# How strongly does the softest mode feel its own field?

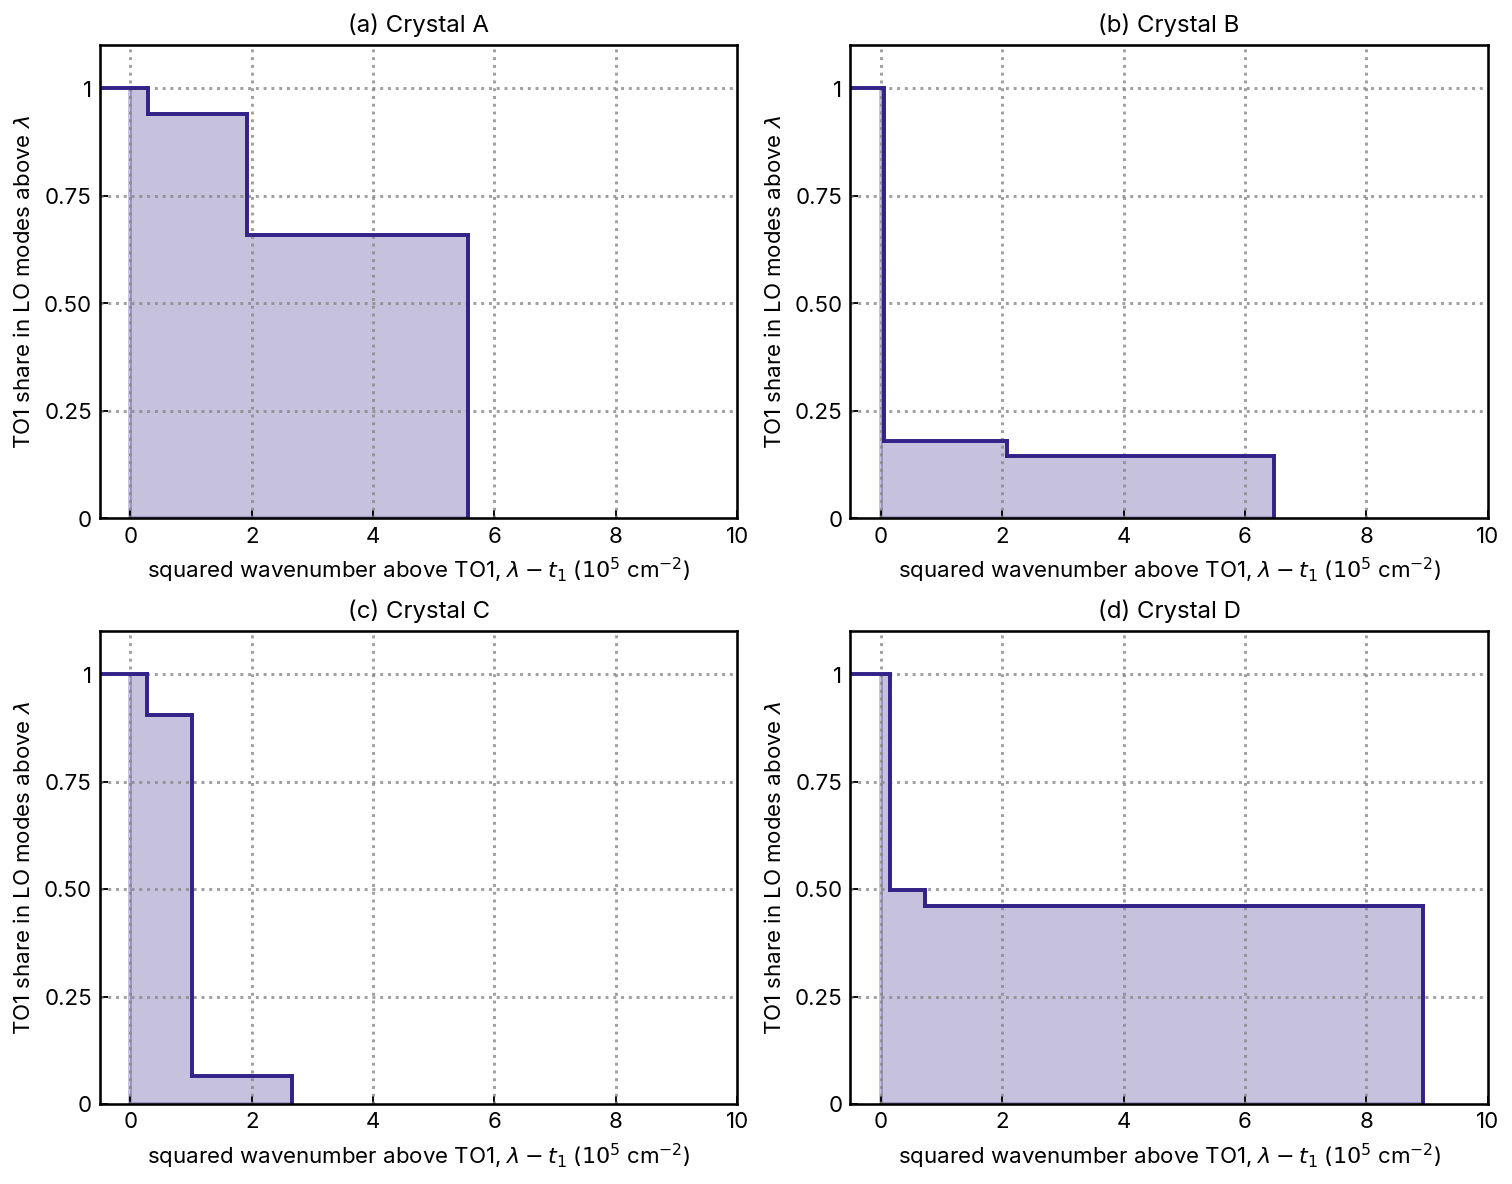

**Claim:** "The farther the LO modes reach above TO1, the more polar TO1 is."

## Compare the areas in B and C

These are four model cubic perovskites, each with three polar vibrations, treated as harmonic. TO1 is the softest transverse pattern. Each vertical drop marks a longitudinal (LO) mode, and its height is the share of TO1 in that mode.

Find where the staircases in (b) and (c) end: B reaches more than twice as far. Now add up the shaded rectangles, in $10^5\ \mathrm{cm^{-2}}$:

- B: $0.05 + 2.0\times0.18 + 4.4\times0.145 \approx 1.05$
- C: $0.3 + 0.7\times0.9 + 1.7\times0.065 \approx 1.04$

Within reading error, the areas are equal.

The area is the average of $\lambda-t_1$, weighted by the TO1 shares. That average is what the longitudinal field adds to the squared wavenumber of the TO1 pattern: $\Omega_1^2$, where $\Omega_1$ is the pattern's coupling to the field. Both crystals therefore have $\Omega_1\approx320\ \mathrm{cm^{-1}}$. B's long, low last step belongs to an LO mode made mostly of other TO patterns.

Panel (a) ends to the left of (b), yet its area is about 4.2. How does its $\Omega_1$ compare with B's?